# Stress relaxation of a metal film by power-law creep at fixed temperature

A film bonded to a rigid substrate cannot change its in-plane size. When it creeps under tension, creep strain replaces elastic strain and the stress falls. Let uniaxial creep of the film material obey

$$\dot\varepsilon = A\,\sigma^{n},\qquad n>1 .$$

The equibiaxial film stress then relaxes from its starting value $\sigma_0$ as

$$\sigma(t)=\sigma_0\left[1+\frac{(n-1)\,M A\,\sigma_0^{\,n-1}}{2}\,t\right]^{-1/(n-1)} ,$$

where $M$ is the biaxial modulus. Two derivations follow. The first works with strain rates, the second with energy. An aluminium film on silicon, held at 200 °C, supplies the numbers.

## Conventions and common premises

The axes $x$ and $y$ lie in the film plane, and $z$ is the film normal. Tension is positive, and $\sigma_0>0$. A dot means a time derivative. Repeated indexes are summed.

Both derivations use these premises:

1. The substrate is rigid and the temperature is fixed. The total in-plane strain of the film is therefore constant, and thermal expansion adds nothing during the hold.
2. The film is uniform, its top surface carries no traction, and the region considered is away from the film edges. Equilibrium then gives $\sigma_{zz}=0$ through the whole thickness.
3. The in-plane stress is equibiaxial at the start, $\sigma_{xx}=\sigma_{yy}=\sigma_0$, with no shear. The film responds alike along $x$ and $y$, so the stress stays equibiaxial, with the single value $\sigma(t)$.
4. Strains are small. The total strain is the sum of an elastic part and a creep part, and inertia is left out.
5. The in-plane elastic strain is $\sigma/M$. For an elastically isotropic film with Young's modulus $E$ and Poisson ratio $\nu$, this means $M=E/(1-\nu)$.
6. $M$, $A$ and $n$ are constant during the hold. The creep rate depends on the present stress and not on the creep strain already collected.

The coefficient $A$ belongs to a uniaxial test. The film is loaded along two directions at once, so its in-plane creep rate has to be worked out from the uniaxial law. That step produces the factor $1/2$ in the result.

## First derivation: strain rates and a flow rule

**Step 1. Extend the uniaxial law to any stress state.** Define the stress deviator and the von Mises equivalent stress by

$$s_{ij}=\sigma_{ij}-\tfrac13\sigma_{kk}\delta_{ij},\qquad \sigma_e=\sqrt{\tfrac32\,s_{ij}s_{ij}} .$$

The isotropic flow rule for power-law creep is

$$\dot\varepsilon^{c}_{ij}=\tfrac32\,A\,\sigma_e^{\,n-1}s_{ij}.$$

Its prefactor is fixed by the uniaxial test. With $\sigma_{xx}=\sigma$ as the one nonzero component, $s_{xx}=2\sigma/3$ and $\sigma_e=\sigma$. The rule then returns $\dot\varepsilon^c_{xx}=A\sigma^n$, as it must.

**Step 2. Apply it to the film.** For $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$, the mean stress is $2\sigma/3$. Hence

$$s_{xx}=s_{yy}=\frac{\sigma}{3},\qquad s_{zz}=-\frac{2\sigma}{3}.$$

The sum of squares is

$$s_{ij}s_{ij}=\frac{\sigma^2}{9}+\frac{\sigma^2}{9}+\frac{4\sigma^2}{9}=\frac{2\sigma^2}{3},$$

so $\sigma_e=\sigma$. The flow rule gives

$$\dot\varepsilon^{c}_{xx}=\dot\varepsilon^{c}_{yy}=\tfrac12A\sigma^n,\qquad \dot\varepsilon^{c}_{zz}=-A\sigma^n .$$

The equivalent stress equals the stress of the uniaxial test, but the in-plane creep rate is half the uniaxial one. The creep strain along the normal grows in magnitude at the full uniaxial rate, and the two in-plane creep strains balance it equally, so that creep conserves volume.

**Step 3. Hold the in-plane strain fixed.** The total in-plane strain is the elastic part $\sigma/M$ plus the creep part. Its rate is zero:

$$\frac{\dot\sigma}{M}+\frac12A\sigma^n=0
\quad\Longrightarrow\quad
\dot\sigma=-\frac{MA}{2}\,\sigma^n .$$

**Step 4. Turn the equation into a linear one.** Put $y=\sigma^{1-n}$. Then

$$\dot y=(1-n)\,\sigma^{-n}\dot\sigma=\frac{(n-1)MA}{2}.$$

The right side is constant, so $y$ grows linearly in time:

$$\sigma^{1-n}=\sigma_0^{1-n}+\frac{(n-1)MA}{2}\,t .$$

**Step 5. Solve for the stress.** Take $\sigma_0^{1-n}$ out of the right side:

$$\sigma^{1-n}=\sigma_0^{1-n}\left[1+\frac{(n-1)MA\,\sigma_0^{\,n-1}}{2}\,t\right].$$

Raising both sides to the power $-1/(n-1)$ gives the stated result.

## Second derivation: energy balance

This route needs neither the von Mises stress nor the flow rule. It asks how fast creep uses up the elastic energy stored in the film.

**Step 1. Find the stored energy.** Load the film elastically from zero to the in-plane strain $\varepsilon=\sigma/M$. Both in-plane stresses do work, and the zero normal stress does none. The energy per volume is

$$w=\int_0^{\sigma/M}2M\varepsilon\,d\varepsilon=\frac{\sigma^2}{M}.$$

**Step 2. Show that no power enters from outside.** Consider a block cut from the film.

- Its side faces carry stress, but they do not move in the plane, because the in-plane strain is fixed.
- Its bottom face is bonded to the rigid substrate and does not move.
- Its top face can move along the normal, but it carries no traction.

No face receives mechanical power. The power $p$ per volume spent on creep must therefore come from the stored elastic energy:

$$\dot w=-p .$$

**Step 3. Find the creep power from the uniaxial test.** The film stress can be split into two parts:

$$\begin{pmatrix}\sigma&0&0\\0&\sigma&0\\0&0&0\end{pmatrix}
=\sigma\begin{pmatrix}1&0&0\\0&1&0\\0&0&1\end{pmatrix}
+\begin{pmatrix}0&0&0\\0&0&0\\0&0&-\sigma\end{pmatrix}.$$

The first part is a hydrostatic tension. The second is a uniaxial compression along the film normal. Assume that creep conserves volume and that hydrostatic stress does not change its rate. Then:

- The film creeps as it would under the uniaxial compression alone. With a uniaxial law that is equal in tension and compression, $\dot\varepsilon^c_{zz}=-A\sigma^n$.
- The hydrostatic part does no work, because its power is $\sigma$ times the volume rate, which is zero.

The creep power comes from the compression part:

$$p=(-\sigma)(-A\sigma^n)=A\,\sigma^{n+1}.$$

**Step 4. Write the balance for the energy alone.** Since $\sigma=(Mw)^{1/2}$,

$$\dot w=-A\,(Mw)^{(n+1)/2}.$$

**Step 5. Compute the time needed to reach a given energy.** Let $w_0=\sigma_0^2/M$. Then

$$t=\int_{w}^{w_0}\frac{dw'}{A\,(Mw')^{(n+1)/2}}
=\frac{2}{(n-1)\,A\,M^{(n+1)/2}}\left[w^{-(n-1)/2}-w_0^{-(n-1)/2}\right].$$

**Step 6. Return to the stress.** From $w=\sigma^2/M$,

$$w^{-(n-1)/2}=M^{(n-1)/2}\,\sigma^{1-n}.$$

The powers of $M$ combine to $M^{-1}$, so

$$t=\frac{2}{(n-1)MA}\left[\sigma^{1-n}-\sigma_0^{1-n}\right].$$

Solving for $\sigma$ gives

$$\sigma(t)=\left[\sigma_0^{1-n}+\frac{(n-1)MA}{2}\,t\right]^{-1/(n-1)},$$

which becomes the stated result when $\sigma_0^{1-n}$ is taken out of the bracket. Here the factor $1/2$ comes from the energy: two stressed directions store $\sigma^2/M$, whose derivative is $2\sigma\dot\sigma/M$, while creep consumes $A\sigma^{n+1}$.

## What each route assumes

Both routes rest on the six common premises. They differ in what they ask of the creep law.

| | Strain-rate route | Energy route |
|---|---|---|
| Creep law for combined stress | von Mises flow rule | not specified |
| Volume during creep | conserved, as $s_{kk}=0$ | conserved, as a premise |
| Effect of hydrostatic stress | none, as the rule contains the deviator | none, as a premise |
| Uniaxial law needed | tension, extended by the rule | compression along the normal |
| Balance used | fixed in-plane strain | no external power |

The von Mises rule implies the material premises of the energy route. The reverse is not true. Replace $\sigma_e$ in the flow rule by the difference between the largest and the smallest principal stress. This law also conserves volume, ignores hydrostatic stress and returns $A\sigma^n$ in a uniaxial test. In pure shear $\tau$ it differs from the von Mises law, because the stress difference is $2\tau$ while $\sigma_e=\sqrt3\,\tau$. In the film both measures equal $\sigma$, so the relaxation curve is the same.

The energy route also shows which coefficient counts if creep along the normal differs from creep in the plane. With equal behaviour along all in-plane directions, $A$ is the coefficient for uniaxial loading along the film normal.

## Reading the formula

**Time scale.** Define

$$\tau=\frac{2}{(n-1)MA\,\sigma_0^{\,n-1}},\qquad
\sigma=\sigma_0\left(1+\frac t\tau\right)^{-1/(n-1)} .$$

A larger starting stress shortens $\tau$, because $n>1$.

**Half the stress.** Setting $\sigma=\sigma_0/2$ gives

$$t_{1/2}=\tau\left(2^{\,n-1}-1\right).$$

**A ceiling that does not depend on the start.** The term $\sigma_0^{1-n}$ is positive. Dropping it from the linear law gives an upper bound for every starting stress:

$$\sigma(t)<\left[\frac{(n-1)MA\,t}{2}\right]^{-1/(n-1)}=\sigma_0\left(\frac{\tau}{t}\right)^{1/(n-1)} .$$

The last form contains $\sigma_0$, but it cancels against the $\sigma_0$ in $\tau$. For $t\gg\tau$ the stress approaches this bound, and films with different starting stresses approach the same curve.

**The linear limit.** Let $n\to1$ with $k=MA\sigma_0^{n-1}/2$ held fixed. The result becomes $\sigma=\sigma_0e^{-kt}$, an exponential decay.

**Creep strain.** Since the total in-plane strain is fixed, the collected in-plane creep strain equals the lost elastic strain, $(\sigma_0-\sigma)/M$. Volume conservation makes the creep strain along the normal $-2(\sigma_0-\sigma)/M$. Its magnitude stays below $2\sigma_0/M$.

## Worked example: aluminium film on silicon at 200 °C

**Biaxial modulus.** Take a model film whose grains all have a (111) plane parallel to the substrate. Cubic elastic constants then give $M$ as follows.

In the cube axes, the equibiaxial stress in the (111) plane has diagonal entries $2\sigma/3$ and off-diagonal entries $-\sigma/3$. Let $\varepsilon_\parallel$ and $\varepsilon_\perp$ be the elastic strains in the plane and along the normal. The strain tensor has diagonal entries $(2\varepsilon_\parallel+\varepsilon_\perp)/3$ and off-diagonal entries $(\varepsilon_\perp-\varepsilon_\parallel)/3$. Hooke's law gives

$$(C_{11}+2C_{12})\,\frac{2\varepsilon_\parallel+\varepsilon_\perp}{3}=\frac{2\sigma}{3},\qquad
2C_{44}\,\frac{\varepsilon_\perp-\varepsilon_\parallel}{3}=-\frac{\sigma}{3}.$$

Eliminating $\varepsilon_\perp$ gives

$$\varepsilon_\parallel=\sigma\left[\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}\right],$$

$$M=\frac{\sigma}{\varepsilon_\parallel}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

This value does not change when a grain is turned about the film normal, so all grains carry the same stress.

The compiled room-temperature constants of aluminium listed by D. N. Blaschke are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The model assumes that they also hold at 200 °C. They give $M$ = 114 GPa.

**Creep law.** The model assumes an exponent $n$ = 4 and a uniaxial creep rate $\dot\varepsilon_r$ = 10⁻⁷ s⁻¹ at an assumed reference stress $\sigma_r$ = 100 MPa. The coefficient is $A=\dot\varepsilon_r/\sigma_r^{\,n}$. All grains are assumed to follow this one isotropic law. The relaxation times below are therefore results of the model.

**Time scale.** The film starts the hold with a tensile stress of 120 MPa. Substituting $A$ gives

$$\tau=\frac{2\,\sigma_r}{(n-1)\,M\,\dot\varepsilon_r}\left(\frac{\sigma_r}{\sigma_0}\right)^{n-1},$$

which is 3400 s. The stress falls to half its starting value after 2.38 × 10⁴ s.

| Hold time (s) | Stress (MPa) | In-plane creep strain | Fraction of elastic energy left, $(\sigma/\sigma_0)^2$ |
|---|---|---|---|
| 1000 | 110 | 8.71 × 10⁻⁵ | 0.842 |
| 10000 | 76.0 | 3.88 × 10⁻⁴ | 0.401 |
| 100000 | 38.4 | 7.19 × 10⁻⁴ | 0.103 |

At the longest hold in the table, the ceiling for any starting stress is 38.9 MPa. The creep strain along the normal stays below 0.00211 in magnitude, which agrees with the premise of small strains.

Films with different starting stresses approach the same ceiling from below, and the film with the highest starting stress comes close to it first. The curves show the stress against hold time, both on logarithmic scales, for starting stresses of 60, 120 and 240 MPa. The modulus $M$, the exponent $n$ = 4 and the coefficient $A$ are those of the model film at 200 °C.

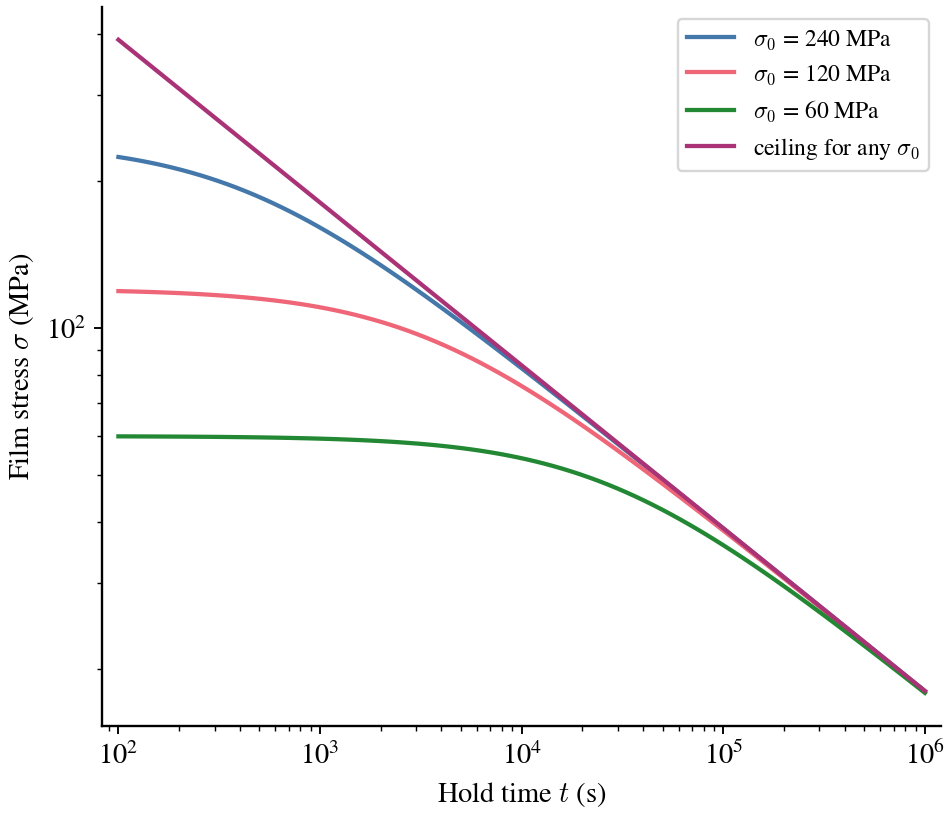

**The cost of losing the factor 1/2.** If the uniaxial rate $A\sigma^n$ were used as the in-plane creep rate, $\tau$ would be halved. After 10000 s the predicted stress would be 63.1 MPa instead of 76.0 MPa.

## Finding the creep law from three stress readings

The linear law for $\sigma^{1-n}$ can be used in reverse. Let a film have stress $\sigma_0$ at the start, $\sigma_a$ at time $t_a$ and $\sigma_b$ at a later time $t_b$. Write $m=n-1$. Dividing the linear law at $t_b$ by the law at $t_a$ removes $M$ and $A$:

$$\frac{(\sigma_0/\sigma_b)^m-1}{(\sigma_0/\sigma_a)^m-1}=\frac{t_b}{t_a}.$$

The left side increases with $m$. To see this, put $\alpha=\ln(\sigma_0/\sigma_a)$ and $\beta=\ln(\sigma_0/\sigma_b)$, with $\beta>\alpha>0$. The derivative of the logarithm of the left side is $[g(m\beta)-g(m\alpha)]/m$, where $g(x)=x/(1-e^{-x})$ increases for $x>0$. The left side starts from $\beta/\alpha$ at $m\to0$ and grows without bound. There is thus one solution with $n>1$ when $t_b/t_a>\beta/\alpha$, and none otherwise.

With $n$ known, the uniaxial creep rate at the reference stress follows from the first interval:

$$A\sigma_r^{\,n}=\frac{2\,\sigma_r}{(n-1)\,M\,t_a}\left[\left(\frac{\sigma_a}{\sigma_r}\right)^{1-n}-\left(\frac{\sigma_0}{\sigma_r}\right)^{1-n}\right].$$

**Exercise.** A second model film with the same $M$ starts at 120 MPa. Its stress is 100 MPa after 3600 s and 63 MPa after 36000 s. Find $n$ and the uniaxial creep rate at 100 MPa.

**Solution.** The time ratio is 10, and $\beta/\alpha$ is 3.53, so a solution exists. Solving the ratio equation gives $n$ = 4.63. The second formula then gives a uniaxial creep rate of 6.53 × 10⁻⁸ s⁻¹ at the reference stress. The in-plane creep rate of the film at that same stress is half as large, 3.26 × 10⁻⁸ s⁻¹.

## Films in compression

The von Mises flow rule changes sign with the stress. For either sign of $\sigma$, the first derivation gives

$$\dot\sigma=-\frac{MA}{2}\,|\sigma|^{n-1}\sigma .$$

The magnitude $|\sigma|$ therefore follows the same curve, with $|\sigma_0|$ in place of $\sigma_0$. The creep strain along the normal is positive in a compressed film and negative in a stretched one.